# The Hunter potential: inversion formula and lower bound

Wherever its nuclear density is positive, a molecular eigenstate can be written as a single product of a nuclear amplitude $\chi$ and an electronic factor $\Phi$. For a real eigenstate the amplitude obeys a Schrödinger equation with a scalar potential $\varepsilon$, the **Hunter potential**. This page derives three statements about it:

1. $\varepsilon$ follows from the total energy and the nuclear density by inverting the nuclear equation.
2. $\varepsilon$ lies on or above the lowest Born–Oppenheimer surface at every nuclear configuration.
3. $\chi$ is the ground state in the potential $\varepsilon$, with the full molecular energy as its eigenvalue, even when the molecular state is an excited one.

## Notation and premises

The electronic coordinates are collected in $r$ and the nuclear coordinates in $R\in\mathbb R^d$. The operator $\nabla$ acts on $R$. A bracket $\langle\,\cdot\,|\,\cdot\,\rangle$ is an integral over $r$, with a sum over electron spins, at fixed $R$, so every bracket is a function of $R$. We abbreviate

$$\langle\nabla\Phi|\nabla\Phi\rangle=\sum_{j=1}^{d}\langle\partial_j\Phi|\partial_j\Phi\rangle ,\qquad \partial_j=\frac{\partial}{\partial R_j}.$$

An integral sign without a variable means integration over all $R$.

**P1. Hamiltonian.** The Hamiltonian is

$$H=-\frac{\hbar^2}{2M}\nabla^2+H_{\rm BO}(R). \tag{1}$$

The Born–Oppenheimer Hamiltonian $H_{\rm BO}(R)$ contains the electronic kinetic energy and all the potential energy. It is self-adjoint on the electronic space and contains no derivative with respect to $R$. Nuclear coordinates $X_j$ with different masses $M_j$ are brought to the form (1) by setting $R_j=\sqrt{M_j/M}\,X_j$, with any reference mass $M$.

**P2. Lowest surface.** At each $R$ the bottom of the spectrum of $H_{\rm BO}(R)$ is an eigenvalue $V_{\rm BO}(R)$, which is continuous in $R$. This function is the lowest Born–Oppenheimer surface.

**P3. Real eigenstate.** The function $\Psi(r,R)$ is real and satisfies $H\Psi=E\Psi$ and $\int\langle\Psi|\Psi\rangle=1$. As a vector in the electronic space it lies in the domain of $H_{\rm BO}(R)$ and is twice continuously differentiable in $R$.

**P4. Positive density.** The nuclear density $\rho(R)=\langle\Psi|\Psi\rangle$ is positive at every $R$.

To see what P4 demands, expand $\Psi$ in an orthonormal electronic basis with coefficients $C_k(R)$. Then $\rho=\sum_k|C_k|^2$, so a zero of $\rho$ requires all coefficients to vanish at the same configuration. A node in one coefficient is therefore compatible with P4.

P4 does not follow from the other premises. Take $H_{\rm BO}=H_e+V(R)$ with $H_e$ independent of $R$. The product of an eigenfunction of $H_e$ and a nuclear eigenfunction with a node is then an eigenstate of $H$, and its density vanishes at that node.

## Step 1. Factorise the eigenstate

Define

$$\chi(R)=\sqrt{\rho(R)},\qquad \Phi(r;R)=\frac{\Psi(r,R)}{\chi(R)}, \tag{2}$$

with the positive square root. By P4 the division is allowed, and by P3 both factors are real and twice continuously differentiable in $R$. The definition gives

$$\Psi=\chi\,\Phi,\qquad \langle\Phi|\Phi\rangle=1\ \text{ at every }R,\qquad \int\chi^2=1. \tag{3}$$

The middle relation is the partial normalisation condition. It makes $\Phi^2$ the conditional probability density of the electrons for given $R$, while $\chi^2$ is the marginal density of the nuclei. Any product that obeys (3) has $\chi^2=\langle\Psi|\Psi\rangle$, so the convention $\chi>0$ makes the factorisation unique.

Two identities follow from partial normalisation. Differentiating it once gives $\langle\partial_j\Phi|\Phi\rangle+\langle\Phi|\partial_j\Phi\rangle=0$. The two terms are equal because $\Phi$ is real, and hence

$$\langle\Phi|\nabla\Phi\rangle=0. \tag{4}$$

Taking the divergence of (4) gives $\langle\nabla\Phi|\nabla\Phi\rangle+\langle\Phi|\nabla^2\Phi\rangle=0$, that is,

$$\langle\Phi|\nabla^2\Phi\rangle=-\langle\nabla\Phi|\nabla\Phi\rangle. \tag{5}$$

## Step 2. Derive the nuclear equation and invert it

Insert $\Psi=\chi\Phi$ into $H\Psi=E\Psi$. By P1 the operator $H_{\rm BO}$ commutes with multiplication by $\chi$. The product rule for the Laplacian then gives

$$-\frac{\hbar^2}{2M}\left(\Phi\,\nabla^2\chi+2\,\nabla\chi\cdot\nabla\Phi+\chi\,\nabla^2\Phi\right)+\chi\,H_{\rm BO}\Phi=E\,\chi\,\Phi. \tag{6}$$

Now take the bracket of (6) with $\Phi$ and treat the three terms in parentheses in turn:

- The first gives $\nabla^2\chi$, by partial normalisation.
- The second gives zero, by (4).
- The third gives $-\chi\langle\nabla\Phi|\nabla\Phi\rangle$, by (5). Its minus sign cancels the one in front of the kinetic operator.

The result is the nuclear equation

$$\hat h\,\chi=E\,\chi,\qquad \hat h=-\frac{\hbar^2}{2M}\nabla^2+\varepsilon(R), \tag{7}$$

with the Hunter potential

$$\varepsilon(R)=\langle\Phi|H_{\rm BO}|\Phi\rangle+\frac{\hbar^2}{2M}\langle\nabla\Phi|\nabla\Phi\rangle. \tag{8}$$

No term has been dropped, and the eigenvalue in (7) is the energy $E$ of the whole molecule. Since $\chi>0$, we may divide (7) by $\chi$ and solve for the potential:

$$\boxed{\ \varepsilon(R)=E+\frac{\hbar^2}{2M}\,\frac{\nabla^2\chi}{\chi}\ } \tag{9}$$

This is the **inversion formula**. Its right side is continuous, so $\varepsilon$ is continuous too. To write it in terms of the density, differentiate $\chi=\rho^{1/2}$ twice:

$$\nabla\chi=\frac{\nabla\rho}{2\rho^{1/2}},\qquad \nabla^2\chi=\frac{\nabla^2\rho}{2\rho^{1/2}}-\frac{|\nabla\rho|^2}{4\rho^{3/2}}.$$

Substitution in (9) yields

$$\varepsilon=E+\frac{\hbar^2}{4M}\left(\frac{\nabla^2\rho}{\rho}-\frac{|\nabla\rho|^2}{2\rho^2}\right). \tag{10}$$

Equation (8) needs the electronic factor and its derivatives, whereas (10) needs one number and one function of $R$. The density fixes the shape of the potential and the energy fixes its additive constant. A constant factor in $\rho$ cancels in (10), so the density need not be normalised before it is inverted.

The equation for the electronic factor also follows from (6). Divide by $\chi$ and use (9) to combine the term in $\nabla^2\chi$ with $E$:

$$H_{\rm BO}\Phi-\frac{\hbar^2}{2M}\left(\nabla^2\Phi+2\,\frac{\nabla\chi}{\chi}\cdot\nabla\Phi\right)=\varepsilon\,\Phi. \tag{11}$$

The nuclear state enters this equation through $\nabla\chi/\chi$. The factor $\Phi$ therefore need not be an eigenfunction of $H_{\rm BO}$, and the next step does not assume that it is one.

## Step 3. Bound the potential from below

Subtract $V_{\rm BO}$ from (8) and use partial normalisation to move it inside the bracket:

$$\varepsilon-V_{\rm BO}=D_{\rm el}+D_{\rm geo}, \tag{12}$$

$$D_{\rm el}=\langle\Phi|H_{\rm BO}-V_{\rm BO}|\Phi\rangle,\qquad D_{\rm geo}=\frac{\hbar^2}{2M}\langle\nabla\Phi|\nabla\Phi\rangle .$$

The electronic term $D_{\rm el}$ is non-negative by the Rayleigh–Ritz principle. Its conditions are met: at fixed $R$ the vector $\Phi$ is normalised, and by P2 the spectrum of the self-adjoint operator $H_{\rm BO}$ begins at $V_{\rm BO}$. The geometric term $D_{\rm geo}$ is a positive constant times a sum of squared norms, so it is non-negative as well. Hence, at every $R$,

$$\boxed{\ \varepsilon(R)\ \ge\ V_{\rm BO}(R)\ } \tag{13}$$

The argument did not use the position of $E$ in the spectrum of $H$. The same surface therefore bounds the Hunter potential of every eigenstate that meets the premises.

**Equality.** A sum of two non-negative terms vanishes if and only if both vanish. The term $D_{\rm el}$ is the squared norm of $(H_{\rm BO}-V_{\rm BO})^{1/2}\Phi$, so it vanishes if and only if $H_{\rm BO}\Phi=V_{\rm BO}\Phi$. The term $D_{\rm geo}$ vanishes if and only if $\nabla\Phi=0$. The two surfaces thus touch at those points where $\Phi$ is both an electronic ground state and stationary in $R$.

**A bound on the excited-state weight.** Suppose in addition that the lowest electronic level is non-degenerate, with a real normalised eigenfunction $\phi$, and that the rest of the spectrum lies at least $\Delta(R)>0$ above it. Split the electronic factor as

$$\Phi=\langle\phi|\Phi\rangle\,\phi+\Phi_\perp,\qquad w=\langle\Phi_\perp|\Phi_\perp\rangle=1-\langle\phi|\Phi\rangle^2 .$$

The number $w$ is the weight of all excited electronic states at this $R$. The operator $H_{\rm BO}-V_{\rm BO}$ annihilates $\phi$ and is at least $\Delta$ on the orthogonal complement, so $D_{\rm el}\ge\Delta\,w$. With (12) and $D_{\rm geo}\ge0$,

$$w(R)\le\frac{\varepsilon(R)-V_{\rm BO}(R)}{\Delta(R)}. \tag{14}$$

**A restriction on the density.** At a local maximum of $\rho$ we have $\nabla^2\chi\le0$. Equations (9) and (13) then give $V_{\rm BO}\le\varepsilon\le E$ at that point. No local maximum of the nuclear density can lie in a region where $V_{\rm BO}>E$.

## Step 4. Show that the amplitude is the ground state

Equation (7) says that $E$ is an eigenvalue of $\hat h$. We now show that it is the lowest one.

Call a function of $R$ a *trial function* if it is real, continuously differentiable and zero outside a bounded region. For a continuous potential $U$ define

$$\mathcal F_U[v]=\int\left(\frac{\hbar^2}{2M}|\nabla v|^2+U v^2\right),\qquad e[U]=\inf_v\frac{\mathcal F_U[v]}{\int v^2}, \tag{15}$$

where the infimum runs over non-zero trial functions. The number $e[U]$ is the variational ground-state energy in the potential $U$.

### An integral identity

Let $u$ be a real, twice continuously differentiable solution of $\hat h u=E'u$, and let $f$ be a trial function. Expanding both sides with the product rule confirms that

$$|\nabla(fu)|^2=u^2|\nabla f|^2+\nabla(f^2u)\cdot\nabla u .$$

Integrate this over $R$. The last term becomes $-\int f^2u\,\nabla^2u$ after an integration by parts, with no boundary term because $f$ vanishes outside a bounded region. The equation for $u$ gives $-(\hbar^2/2M)\nabla^2u=(E'-\varepsilon)u$. Multiplying by $\hbar^2/2M$ and adding $\int\varepsilon f^2u^2$ therefore leaves

$$\mathcal F_\varepsilon[fu]-E'\int f^2u^2=\frac{\hbar^2}{2M}\int u^2\,|\nabla f|^2 . \tag{16}$$

### No trial function has an energy below $E$

Choose $u=\chi$ and $E'=E$. Because $\chi$ has no zero, any trial function $v$ can be written as $f\chi$, where $f=v/\chi$ is again a trial function. Equation (16) becomes

$$\mathcal F_\varepsilon[v]-E\int v^2=\frac{\hbar^2}{2M}\int\chi^2\left|\nabla\frac{v}{\chi}\right|^2\ \ge\ 0 . \tag{17}$$

Thus $e[\varepsilon]\ge E$.

### The value $E$ is the infimum

Take a trial function $f_1$ with $0\le f_1\le1$ that equals 1 for $|R|\le1$, and set $f_L(R)=f_1(R/L)$. Its gradient obeys $|\nabla f_L|\le K/L$, where $K$ is the maximum of $|\nabla f_1|$. For any square-integrable $u$ it follows that, as $L\to\infty$,

$$\int u^2|\nabla f_L|^2\le\frac{K^2}{L^2}\int u^2\to0,\qquad \int f_L^2u^2\to\int u^2 . \tag{18}$$

With $v=f_L\chi$ the right side of (17) tends to zero while $\int v^2$ tends to 1. The quotient in (15) therefore comes arbitrarily close to $E$, and

$$\boxed{\ e[\varepsilon]=E\ } \tag{19}$$

### The ground state is unique

Let $u$ be a square-integrable eigenfunction of $\hat h$, twice continuously differentiable, with eigenvalue $E'$. We may take it real because $\hat h$ is real. Put $v=f_Lu$ in (17) and eliminate $\mathcal F_\varepsilon$ with (16):

$$\frac{\hbar^2}{2M}\int\chi^2\left|\nabla\frac{f_Lu}{\chi}\right|^2=(E'-E)\int f_L^2u^2+\frac{\hbar^2}{2M}\int u^2|\nabla f_L|^2 .$$

The left side is non-negative, and by (18) the right side tends to $(E'-E)\int u^2$. Hence $E'\ge E$.

If $E'=E$, the left side tends to zero. On any fixed ball $f_L=1$ once $L$ is large enough, so the integral of $\chi^2|\nabla(u/\chi)|^2$ over that ball must vanish. The ratio $u/\chi$ is then constant. The nodeless amplitude $\chi$ is therefore the non-degenerate ground state of $\hat h$.

## Step 5. Draw the consequences

### Eigenstates of different energy have different potentials

Suppose that two molecular eigenstates meet the premises and have the same Hunter potential. By (19) they have the same energy, and by uniqueness they have the same amplitude $\chi$. Eigenstates of different energy therefore cannot share a Hunter potential.

Any higher eigenfunction of $\hat h$ is orthogonal to the positive function $\chi$ and so changes sign. It cannot be the amplitude (2) of another molecular state. To describe a second state in this way, one must construct a second potential from that state's own density and energy.

### The Born–Oppenheimer energy is a lower bound

If $U_1\le U_2$ everywhere, then $\mathcal F_{U_1}[v]\le\mathcal F_{U_2}[v]$ for each trial function, and so $e[U_1]\le e[U_2]$. Define the Born–Oppenheimer ground-state energy, zero-point motion included, as $E_{\rm BO}=e[V_{\rm BO}]$. Equations (13) and (19) give

$$E_{\rm BO}\le E . \tag{20}$$

### The diagonal correction does not belong in the bound

Assume that the real, non-degenerate electronic ground state $\phi$ is continuously differentiable in $R$. Adding the diagonal correction to the lowest surface defines the adiabatic potential

$$V_{\rm ad}=V_{\rm BO}+\frac{\hbar^2}{2M}\langle\nabla\phi|\nabla\phi\rangle,\qquad E_{\rm ad}=e[V_{\rm ad}] . \tag{21}$$

The argument that led to (4) also gives $\langle\phi|\nabla\phi\rangle=0$. For a product $v\phi$ we therefore have

$$\langle\nabla(v\phi)|\nabla(v\phi)\rangle=|\nabla v|^2+v^2\langle\nabla\phi|\nabla\phi\rangle ,$$

and the expectation value of $H$ in this product is $\mathcal F_{V_{\rm ad}}[v]/\int v^2$. If $\Psi$ is the molecular ground state, the variational principle for $H$ gives $E\le E_{\rm ad}$. Together with (20),

$$E_{\rm BO}\le E\le E_{\rm ad}\qquad\text{(molecular ground state)}. \tag{22}$$

If $\varepsilon\ge V_{\rm ad}$ held everywhere, (19) would imply $E\ge E_{\rm ad}$. Whenever $E<E_{\rm ad}$, the Hunter potential must therefore fall below $V_{\rm ad}$ somewhere, and $V_{\rm BO}$ cannot be replaced by $V_{\rm ad}$ in (13).

### Range of validity

The inversion formula (9) and the bound (13) are local. They hold in any open set of configurations on which P1–P4 hold. The ground-state property (19) and the consequences drawn from it use the premises on all of $\mathbb R^d$. Equations (14) and (22) need the further assumptions stated with them. None of the steps uses an expansion in the ratio of electronic to nuclear mass.

## Illustration: the ground state of a model diatomic hydride

### The model

The model has one nuclear coordinate, the bond displacement $Q$, taken on the whole real line with reduced mass $M$. One electronic coordinate $x$, with the electron mass $m_e$, is bound harmonically to a centre that moves by a fraction $\lambda>0$ of the displacement:

$$H=-\frac{\hbar^2}{2M}\partial_Q^2+\frac12M\Omega^2Q^2-\frac{\hbar^2}{2m_e}\partial_x^2+\frac12m_e\omega^2(x-\lambda Q)^2 .$$

Here $\hbar\Omega$ is the vibrational quantum on the Born–Oppenheimer surface and $\hbar\omega$ is the electronic gap. Introduce

$$\ell=\sqrt{\frac{\hbar}{M\Omega}},\quad y=\frac{Q}{\ell},\quad z=x\sqrt{\frac{m_e\Omega}{\hbar}},\quad \eta=\frac{\omega}{\Omega},\quad \kappa=\lambda\sqrt{\frac{m_e}{M}} .$$

In the formulas below, energies are in units of $\hbar\Omega$. The operator $(\hbar^2/2M)\nabla^2$ becomes $\tfrac12\partial_y^2$, and

$$H=-\tfrac12\left(\partial_y^2+\partial_z^2\right)+\tfrac12y^2+\tfrac12\eta^2(z-\kappa y)^2 . \tag{23}$$

At fixed $y$ the electronic problem is an oscillator with gap $\Delta=\eta$ and ground state $\phi\propto e^{-\eta(z-\kappa y)^2/2}$. For this Gaussian $\langle\partial_y\phi|\partial_y\phi\rangle=\kappa^2\eta/2$, so

$$V_{\rm BO}=\frac{\eta+y^2}{2},\qquad V_{\rm ad}=V_{\rm BO}+\frac{\eta\kappa^2}{4}. \tag{24}$$

Both surfaces are parabolas of unit frequency. Their ground-state energies are $E_{\rm BO}=(1+\eta)/2$ and $E_{\rm ad}=E_{\rm BO}+\eta\kappa^2/4$.

### The ground state and its factors

Define

$$\beta=\frac{\eta\kappa}{1+\eta},\qquad \gamma=\sqrt{1+\beta^2},\qquad c=\frac{\eta}{\gamma},\qquad \xi=z-\beta y ,$$

and try $\Psi_0\propto e^{-S}$ with $S=\tfrac12\gamma y^2+\tfrac12c\,\xi^2$. Writing partial derivatives of $S$ as subscripts, we have $S_y=\gamma y-\beta c\,\xi$ and $S_z=c\,\xi$. It follows that

$$S_{yy}+S_{zz}=(1+\eta)\gamma,\qquad S_y^2+S_z^2=y^2+(\eta\xi-\beta y)^2=y^2+\eta^2(z-\kappa y)^2 .$$

The kinetic operator acting on $e^{-S}$ multiplies it by $\tfrac12(S_{yy}+S_{zz})-\tfrac12(S_y^2+S_z^2)$. The second part cancels the potential in (23), so $\Psi_0$ is an eigenfunction with energy

$$E_0=\tfrac12(1+\eta)\gamma . \tag{25}$$

It is positive, and the argument of Step 4, applied in the $(y,z)$ plane, shows that it is the ground state. Its normalised factors are

$$\chi_0=\left(\frac{\gamma}{\pi}\right)^{1/4}e^{-\gamma y^2/2},\qquad \Phi_0=\left(\frac{c}{\pi}\right)^{1/4}e^{-c\,\xi^2/2}.$$

### The potential by two routes

**By inversion.** Since $\chi_0''/\chi_0=\gamma^2y^2-\gamma$, equation (9) gives

$$\varepsilon_0=\frac{\eta\gamma+\gamma^2y^2}{2},\qquad \varepsilon_0-V_{\rm BO}=\frac{\eta(\gamma-1)}{2}+\frac{\beta^2y^2}{2}. \tag{26}$$

The difference is positive at every $y$ because $\gamma>1$.

**From the electronic factor.** In the state $\Phi_0$ the mean of $\xi$ is zero, the mean of $\xi^2$ is $1/(2c)$, and the electronic kinetic energy is $c/4$. Using $\eta(z-\kappa y)=\eta\xi-\beta y$, we obtain

$$\langle\Phi_0|H_{\rm BO}|\Phi_0\rangle=\frac{y^2}{2}+\frac c4+\frac{\eta^2}{4c}+\frac{\beta^2y^2}{2}.$$

Also $\partial_y\Phi_0=-\beta\,\partial_z\Phi_0$, which gives $D_{\rm geo}=\beta^2c/4$. With $c=\eta/\gamma$ the two terms of (12) are

$$D_{\rm el}=\frac{\eta(\gamma-1)^2}{4\gamma}+\frac{\beta^2y^2}{2},\qquad D_{\rm geo}=\frac{\eta(\gamma^2-1)}{4\gamma}. \tag{27}$$

Their sum reproduces (26), because $(\gamma-1)^2+(\gamma^2-1)=2\gamma(\gamma-1)$.

The inequalities $\gamma-1<\beta^2/2<\kappa^2/2$ show that $\varepsilon_0<V_{\rm ad}$ at $y=0$. Equating (26) to the diagonal correction in (24) locates the crossings at $y=\pm y_c$, where

$$y_c=\frac{1}{\beta}\sqrt{\eta\left(\frac{\kappa^2}{2}-\gamma+1\right)} . \tag{28}$$

### A second state and its own potential

Try $\Psi_1\propto(y+t\xi)\Psi_0$ with a constant $t$. For a function $P$ linear in $y$ and $z$, the product rule gives

$$(H-E_0)\,P\Psi_0=(S_y\,\partial_yP+S_z\,\partial_zP)\,\Psi_0 .$$

For $P=y+t\xi$ the factor in parentheses on the right is $\gamma(1-t\beta)\,y+c\,(t\gamma^2-\beta)\,\xi$. Requiring it to equal $\nu P$ and comparing the coefficients of $y$ and $\xi$ yields

$$\nu^2-(1+\eta)\gamma\,\nu+\eta=0,\qquad t=\frac{\eta\beta}{\gamma(\eta\gamma-\nu)} . \tag{29}$$

We take the smaller root $\nu$, and the energy is $E_1=E_0+\nu$. Integrating $\Psi_1^2$ over $z$ gives the amplitude

$$\chi_1\propto\sqrt{y^2+\delta^2}\;e^{-\gamma y^2/2},\qquad \delta=\frac{t}{\sqrt{2c}} .$$

Since $t\neq0$, this amplitude has no zero and P4 holds, although $\Psi_1$ has a nodal line in the $(y,z)$ plane. Differentiating twice,

$$\frac{\chi_1''}{\chi_1}=\gamma^2y^2-\gamma-\frac{2\gamma y^2}{y^2+\delta^2}+\frac{\delta^2}{(y^2+\delta^2)^2},$$

and (9) gives

$$\varepsilon_1=\varepsilon_0+\nu-\gamma+\frac{\gamma\delta^2}{y^2+\delta^2}+\frac{\delta^2}{2(y^2+\delta^2)^2}. \tag{30}$$

The last two terms form a barrier centred at $y=0$, where $\varepsilon_1-\varepsilon_0=\nu+1/(2\delta^2)$. The last term falls to a quarter of its peak value at $|y|=\delta$. By Step 4, $\chi_1$ is the ground state of this potential, with energy $E_1$.

### Numbers

We give the model the masses of the process gas hydrogen fluoride, 1.008 amu and 18.998 amu, so that $M$ is 0.957 amu. The other three parameters are assumed: a vibrational quantum $\hbar\Omega$ of 0.5 eV, an electronic gap $\hbar\omega$ of 10 eV and a fraction $\lambda$ of 0.5. The results below belong to this model and are not properties of the real molecule.

These inputs give $\eta$ = 20, $\kappa$ = 0.0120, $\beta$ = 0.0114 and $\gamma-1$ = 6.50 × 10⁻⁵. The length $\ell$ is 0.0935 Å. For the ground state, the table compares the two terms (27) and their sum with the value of $\varepsilon_0-V_{\rm BO}$ obtained by inverting $\chi_0$.

| $y$ | $Q$ (Å) | $D_{\rm el}$ (meV) | $D_{\rm geo}$ (meV) | Sum (meV) | By inversion (meV) |
|---|---|---|---|---|---|
| 0 | 0 | 1.06 × 10⁻⁵ | 0.3249 | 0.3249 | 0.3249 |
| 1 | 0.0935 | 0.0325 | 0.3249 | 0.3574 | 0.3574 |
| 2 | 0.187 | 0.1300 | 0.3249 | 0.4548 | 0.4548 |
| 3 | 0.280 | 0.2924 | 0.3249 | 0.6173 | 0.6173 |

The two routes agree and every entry in the last column is positive, as (9) and (13) require. At $y=1$, equation (14) limits the weight of excited electronic states to at most 3.57 × 10⁻⁵.

The ground-state energy lies 0.341 meV above $E_{\rm BO}$, and $E_{\rm ad}$ lies 0.358 meV above $E_{\rm BO}$, in the order given by (22). By (28), the Hunter potential is below the adiabatic potential for $|Q|$ less than 0.0946 Å and above it farther out.

The Hunter potential $\varepsilon_0$ and the adiabatic potential $V_{\rm ad}$ are compared in the figure, both measured from $V_{\rm BO}$ and plotted against $Q$ for $\eta$ = 20 and $\kappa$ = 0.0120. The parabola $\varepsilon_0-V_{\rm BO}$ dips below the horizontal line of the diagonal correction around $Q=0$, but it stays positive, as (13) requires. The lower curve is the electronic term $D_{\rm el}$, which almost vanishes at $Q=0$, and the constant distance between the two parabolas is the geometric term $D_{\rm geo}$ of 0.325 meV.

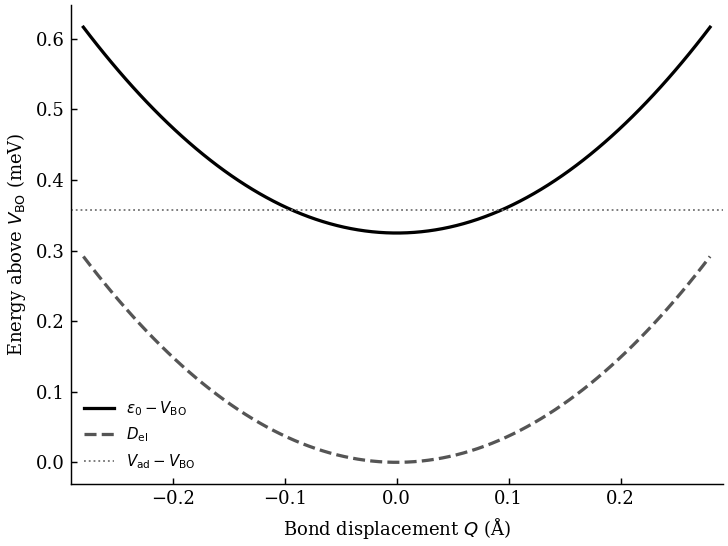

The second state lies 0.49996 eV above the ground state. At $Q=0$ its Hunter potential exceeds that of the ground state by 6.95 × 10⁴ eV, and the width parameter $\ell\delta$ of the barrier is 1.77 × 10⁻⁴ Å. Dropping the non-negative $y$-dependent terms from (26) and (30) shows that $\varepsilon_1-V_{\rm BO}$ is at least $\eta(\gamma-1)/2+\nu-\gamma$, which is the positive energy 0.256 meV. The two states of the model thus have different Hunter potentials, and both lie above the same Born–Oppenheimer surface at every bond length.